**Problem.** In a uniformly doped HEMT with values close to those of InAlAs on In₀.₅₃Ga₀.₄₇As, the Fermi level $E_F$, counted from the channel band edge at the interface, rises with electron density $n_s$. The gate sees this as extra barrier thickness. At $n_s = 0.9\times10^{12}$ cm⁻², how much of that thickness, at least, comes from the subbands moving up rather than from their filling?

**Given.** $T = 300$ K, channel mass $m = 0.0399\,m_0$, barrier permittivity $\epsilon_b = 12.7$. The charge-control model has two subbands in a triangular well, with half of $n_s$ counted in the confining field.

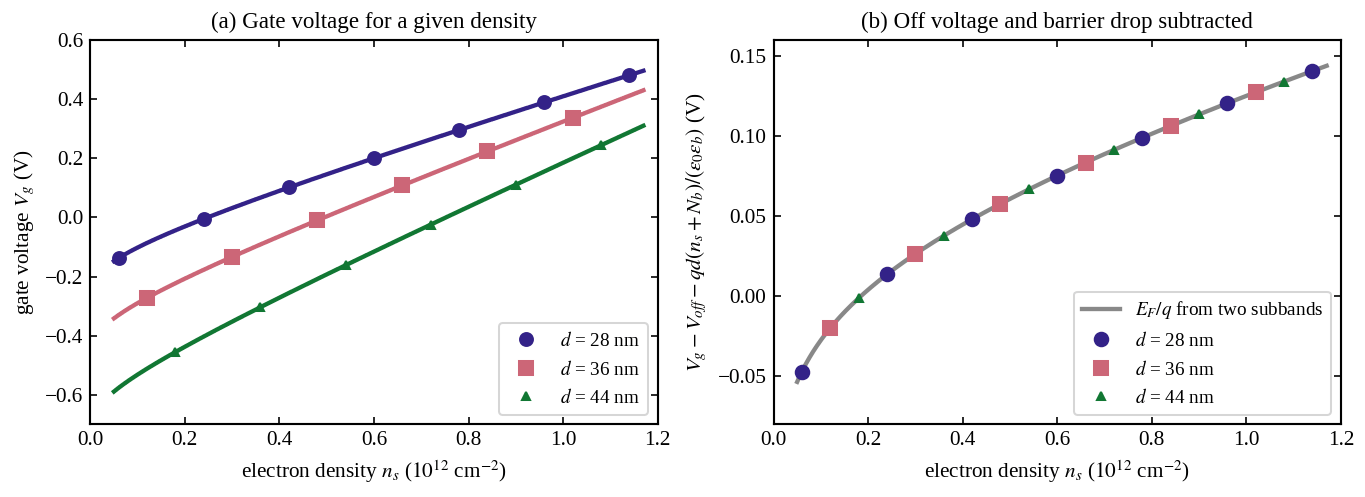

**Total.** In (b), find the green triangle at 0.9 and take the rise between its two green neighbours, which are 0.36 apart on the density axis. The chord gives

$$\frac{1}{q}\frac{dE_F}{dn_s} \approx 0.12\ \text{V per } 10^{12}\ \text{cm}^{-2}.$$

Multiplying by $\epsilon_0\epsilon_b/q \approx 70$ nm per (V per $10^{12}$ cm⁻²) gives 8.4 nm. All three barriers share the curve, so they share this thickness.

**Filling.** With $D = m/(\pi\hbar^2)$ and $f_i$ the occupation at the edge $E_i$ of subband $i$,

$$\frac{dE_F}{dn_s} = \frac{1}{D\sum f_i} + \frac{\sum f_i\, dE_i/dn_s}{\sum f_i}.$$

The first term is filling, the second is level motion. Since $f_i = 1-e^{-n_i/(Dk_BT)}$ is concave in the subband density $n_i$, filling costs most when one subband holds everything. With $1/D = 0.060$ V and $Dk_BT = 0.431$, in the same density units,

$$\text{filling} \le \frac{0.060}{1-e^{-0.9/0.431}} \approx 0.07\ \text{V per } 10^{12}\ \text{cm}^{-2}.$$

**Result.** Level motion supplies at least $0.12-0.07 = 0.05$ V per $10^{12}$ cm⁻², or about 3.5 nm of the 8.4 nm. A density-of-states capacitance with fixed levels therefore misses at least two fifths of the channel's contribution, whatever the split between the two subbands.

Cost: the run behind this took under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
